\section{Gas ionisation and the neutralisation time of an ion beam}

A positive ion beam carries a space charge that trapped electrons can cancel. The problems below derive the time that gas ionisation needs to supply these electrons, and then relate this time to the beam purity lost by charge exchange.

SI units are used, $e>0$ is the elementary charge, and $z$ points downstream. The beam is long, axially symmetric and non-relativistic. Its ions are singly charged and have a constant speed $v$. The gas is at rest and has uniform density $n_g$. The symbols $N_b$, $N_e$ and $N_i$ denote numbers per unit beam length of fast beam ions, trapped electrons and slow gas ions. Focusing holds the beam radius fixed, and axial gradients are taken as small enough for the radial form of Gauss's law.

\subsection*{Problem 1. The charge to be cancelled}

A beam carries the ion current $I$. Find $N_b$ and the electric field outside the bare beam. For a uniform beam of radius $R$, find also the potential difference between axis and edge.

\textbf{Solution.} During $dt$, the ions in a length $v\,dt$ cross a fixed plane. They carry the charge $eN_bv\,dt=I\,dt$, so
\begin{equation}
N_b=\frac{I}{ev}.
\end{equation}
A coaxial cylinder of radius $r>R$ and unit length encloses the charge $eN_b$. Gauss's law gives
\begin{equation}
E_r(r)=\frac{eN_b}{2\pi\varepsilon_0 r}=\frac{I}{2\pi\varepsilon_0vr},\qquad r>R .
\end{equation}
Inside a uniform beam the enclosed charge is smaller by the factor $r^2/R^2$. Hence
\begin{equation}
E_r(r)=\frac{I\,r}{2\pi\varepsilon_0vR^2},\qquad r<R,
\end{equation}
and integration from the axis to the edge gives
\begin{equation}
\Delta\phi_0=\phi(0)-\phi(R)=\int_0^R E_r\,dr=\frac{I}{4\pi\varepsilon_0v}.
\end{equation}
The axis has the higher potential. The field therefore pulls electrons inward and pushes slow positive ions outward.

\subsection*{Problem 2. The supply of electrons}

Beam ions ionise gas atoms with cross-section $\sigma_i$. Each event releases one electron and leaves one slow, singly charged gas ion. No other process releases electrons. Find the electron production rate per unit beam length.

\textbf{Solution.} In the time $dt$ a beam ion travels $v\,dt$. Its expected number of ionising collisions is the gas density times the swept volume, $n_g\sigma_i v\,dt$. A unit length of beam contains $N_b$ such ions. The production rate is therefore
\begin{equation}
S_i=n_g\sigma_i vN_b=\frac{n_g\sigma_i I}{e}.
\end{equation}
The second form follows from $N_b=I/(ev)$. At fixed current the speed cancels from the production rate, apart from any dependence of $\sigma_i$ on energy. The charge that must be cancelled, in contrast, varies as $1/v$.

\subsection*{Problem 3. The neutralisation time}

At $t=0$ the beam is bare: $N_e=N_i=0$, while $N_b$ has its steady value. All ionisation electrons stay trapped at the axial position where they are produced. All slow ions leave at once. Find the time at which the beam becomes neutral, and explain the part played by the slow ions.

\textbf{Solution.} The net positive charge per unit length, divided by $e$, is
\begin{equation}
N_{\rm net}=N_b+N_i-N_e .
\end{equation}
An ionising collision adds one to $N_i$ and one to $N_e$, so by itself it leaves $N_{\rm net}$ unchanged. The net charge falls when the slow ion departs and its electron remains. With prompt departure, $N_i=0$ and
\begin{equation}
N_e(t)=S_it=N_b\,n_g\sigma_i v\,t .
\end{equation}
Neutrality requires $N_e=N_b$. The factor $N_b$ cancels, and
\begin{equation}
t_n=\frac{1}{n_g\sigma_i v}.
\end{equation}
Doubling the current doubles both the charge to be cancelled and the supply of electrons, so $t_n$ is independent of current at fixed $n_g$, $\sigma_i$ and $v$.

Until neutrality, the field outside the beam is
\begin{equation}
E_r(r,t)=\frac{I}{2\pi\varepsilon_0vr}\left(1-\frac{t}{t_n}\right),
\qquad 0\le t\le t_n .
\end{equation}
This holds for any axially symmetric distribution of the electrons inside the beam, because Gauss's law uses the enclosed charge.

The distance
\begin{equation}
vt_n=\frac{1}{n_g\sigma_i}
\end{equation}
is the mean path between ionising collisions of one beam ion. A beamline of length $L$ may be much shorter than this path. Neutralisation then draws on many successive fillings of the line with fast ions, whose electrons accumulate. The number of fillings is
\begin{equation}
\frac{t_n}{L/v}=\frac{1}{n_g\sigma_iL}.
\end{equation}

\subsection*{Problem 4. The price in beam purity}

The gas also converts beam ions into fast neutrals by charge exchange, with cross-section $\sigma_c$. Each event leaves a slow gas ion and releases no free electron. The fast neutrals keep their direction and speed, and they undergo no further charge-changing or ionising collisions. Find the fraction $F$ of the entering beam that leaves a line of length $L$ as neutrals. Show that $t_n$ is the same at every position, and relate it to $F$.

\textbf{Solution.} In the steady fast beam, the ion current obeys
\begin{equation}
\frac{dI}{dz}=-n_g\sigma_cI,\qquad I(z)=I(0)e^{-n_g\sigma_cz}.
\end{equation}
Each lost ion becomes one fast neutral, so
\begin{equation}
F=1-e^{-n_g\sigma_cL}.
\end{equation}
At position $z$, the charge to be cancelled is proportional to $I(z)$. The local electron supply is proportional to the same current. Their ratio is again $t_n=1/(n_g\sigma_iv)$ at every $z$, provided that the slow ions from charge exchange also leave at once.

Solving the expression for $F$ gives $n_g=-\ln(1-F)/(\sigma_cL)$. Substitution into the neutralisation time yields
\begin{equation}
t_n=\frac{\sigma_cL}{\sigma_i v\,[-\ln(1-F)]}.
\end{equation}
For a given beamline, energy and gas species, a smaller permitted neutral fraction thus implies a longer neutralisation time. The gas density sets the position on this trade-off curve, and the ratio $\sigma_c/\sigma_i$ sets the curve itself.

\subsection*{Problem 5. Can the beam field remove the slow ions in time?}

Replace prompt departure by motion in the beam's own field. The fast beam is uniform within radius $R$, and the net charge density stays uniform there. Slow ions of mass $M$ are born at rest, uniformly over the cross-section, and feel the radial electrostatic force. Both ionisation and charge exchange produce them. Let
\begin{equation}
q(t)=\frac{N_b+N_i-N_e}{N_b}
\end{equation}
be the remaining charge fraction, where $N_i$ now counts slow ions at $r<R$. All electrons remain trapped. Bound the first time $t_g$ at which $q$ has fallen to a chosen value $g$, with $0<g<1$.

\textbf{Solution.} The uniform net charge gives a field $q$ times that of the bare beam. A slow ion therefore obeys
\begin{equation}
\frac{d^2r}{dt^2}=\Omega^2q(t)\,r,\qquad
\Omega^2=\frac{eI}{2\pi\varepsilon_0vMR^2}.
\end{equation}

\emph{Motion of one ion.} Before $t_g$ we have $q>g$. Let $s$ be the age of an ion born at $r_0$, and let $c(s)=\cosh(\Omega\sqrt g\,s)$, which satisfies $c''=\Omega^2g\,c$. Then
\begin{equation}
\frac{d}{ds}\left(r'c-rc'\right)=\Omega^2(q-g)\,rc\ge0 .
\end{equation}
The bracket vanishes at $s=0$, so it is non-negative afterwards. Hence $r/c$ does not decrease, and
\begin{equation}
r(s)\ge r_0\cosh(\Omega\sqrt g\,s).
\end{equation}
Since the enclosed net charge is positive, an ion that has crossed $r=R$ is still pushed outward and does not return.

\emph{Survival of many ions.} An ion can still be inside at age $s$ only if $r_0<R/\cosh(\Omega\sqrt g\,s)$. For births uniform over the cross-section, the probability that this condition holds is the ratio of areas, $\mathrm{sech}^2(\Omega\sqrt g\,s)$. The slow ions are produced at the total rate $n_g(\sigma_i+\sigma_c)vN_b$ per unit length. Summing over their ages gives
\begin{equation}
\frac{N_i(t_g)}{N_b}\le n_g(\sigma_i+\sigma_c)v\int_0^\infty
\mathrm{sech}^2(\Omega\sqrt g\,s)\,ds
=\frac{1+\sigma_c/\sigma_i}{t_n\,\Omega\sqrt g}.
\end{equation}

\emph{Charge balance.} Since $N_e/N_b=t/t_n$, the condition $q(t_g)=g$ reads
\begin{equation}
t_g=t_n\left(1-g+\frac{N_i(t_g)}{N_b}\right).
\end{equation}
Such a time exists: if $q$ stayed above $g$, then $N_i$ would remain bounded while $N_e$ grew without limit, which is a contradiction. With $N_i\ge0$ and the bound above,
\begin{equation}
(1-g)t_n\le t_g\le(1-g)t_n+\tau_g,\qquad
\tau_g=\frac{1+\sigma_c/\sigma_i}{\Omega\sqrt g}.
\end{equation}
The current enters through the maximum delay $\tau_g\propto I^{-1/2}$. When $\tau_g\ll(1-g)t_n$, the fall of the charge to the fraction $g$ follows the prompt-loss law closely.

The bound $\tau_g$ diverges as $g\to0$, because the expelling field vanishes with the net charge. It therefore does not establish complete neutrality by field expulsion. The time $t_n$ for complete neutrality rests on the premise of Problem 3 that the slow ions leave at once up to the end.

\subsection*{Problem 6. A 5 keV P$^+$ beam with xenon in the line}

Xenon is bled into a model beamline of length 1 m at a pressure of 10⁻³ Pa and a temperature of 300 K. The P$^+$ ions have a kinetic energy of 5 keV. The ion current at the line exit is 1 mA, and the beam radius is 1 cm. The masses are 30.974 amu for P$^+$ and 131.29 amu for Xe$^+$. The cross-sections are assumed model parameters: $\sigma_i=$ 10⁻¹⁶ cm$^2$ for ionisation and $\sigma_c=$ 5 × 10⁻¹⁶ cm$^2$ for charge exchange. Xenon is treated as an ideal gas.

Find (a) the neutralisation time, (b) the time window in which the charge fraction falls to 1\%, and (c) the pressure and neutralisation time if at most 0.5\% of the entering beam may leave as fast neutrals.

\textbf{Solution.} (a) The beam speed and gas density follow from
\begin{equation}
v=\sqrt{\frac{2E}{M_{\rm P}}},\qquad n_g=\frac{p}{k_BT},
\end{equation}
where $E$ is the kinetic energy and $M_{\rm P}$ the mass of P$^+$. They are 1.76 × 10⁵ m/s and 2.41 × 10¹⁷ m$^{-3}$. Thus
\begin{equation}
t_n=\frac{k_BT}{p\,\sigma_i}\sqrt{\frac{M_{\rm P}}{2E}},
\end{equation}
which gives 2.35 ms. The current does not enter. The mean path between ionising collisions is 414 m, so the electrons accumulate over 414 fillings of the line.

(b) At the exit current, the bare beam has an axis-to-edge potential difference of 50.9 V. With $M$ equal to the mass of Xe$^+$, the expulsion rate is $\Omega=$ 8.65 × 10⁵ s$^{-1}$. For $g$ equal to 1\%, the maximum delay $\tau_g$ is 0.0694 ms. The charge fraction therefore reaches 1\% between 2.32 ms and 2.39 ms after the start.

The delay is less than one twentieth of $t_n$. Field expulsion thus supports the premise of prompt ion loss down to this charge fraction, within the uniform-charge model. Upstream of the exit the ion current is larger, which makes $\Omega$ larger and the delay bound smaller. The window consequently covers the whole line.

(c) At the stated pressure, the neutral fraction is 1.20\%, which exceeds the permitted value. The highest permitted pressure is
\begin{equation}
p_F=\frac{k_BT\,[-\ln(1-F)]}{\sigma_cL},
\end{equation}
or 4.15 × 10⁻⁴ Pa for $F$ equal to 0.5\%. The neutralisation time then becomes 5.65 ms. The purer beam is obtained at the price of a slower build-up of electrons, in the proportion
\begin{equation}
\frac{t_n(p_F)}{t_n(p)}=\frac{p}{p_F}.
\end{equation}
These values belong to the model with the assumed cross-sections. If both cross-sections change by a common factor, $\tau_g$ stays the same, while $p_F$ and $t_n(p)$ vary inversely with that factor. The time $t_n(p_F)$ depends on the ratio $\sigma_c/\sigma_i$ and stays the same as well.

At the same permitted neutral fraction, a larger ratio $\sigma_c/\sigma_i$ means a longer neutralisation time, as the figure shows for ratios of 2, 5 and 10 with the ion energy held at 5 keV and the line length at 1 m. Along each curve the time falls as more neutrals are allowed. The vertical lines mark the limit of 0.5\% from part (c) and the fraction of 1.20\% reached at the stated pressure with the assumed ratio of 5.

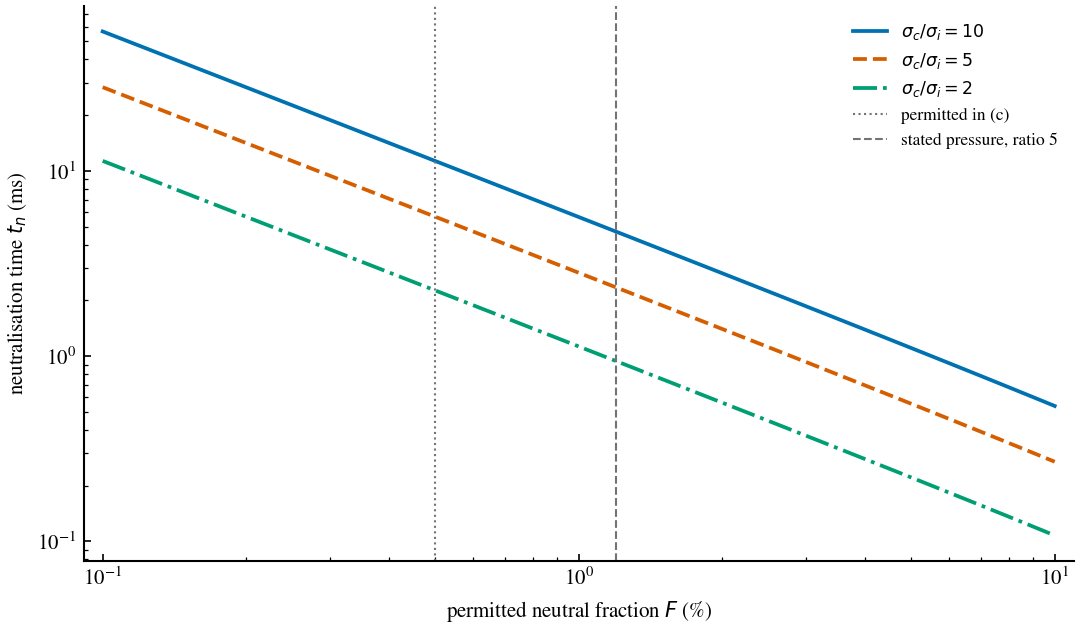

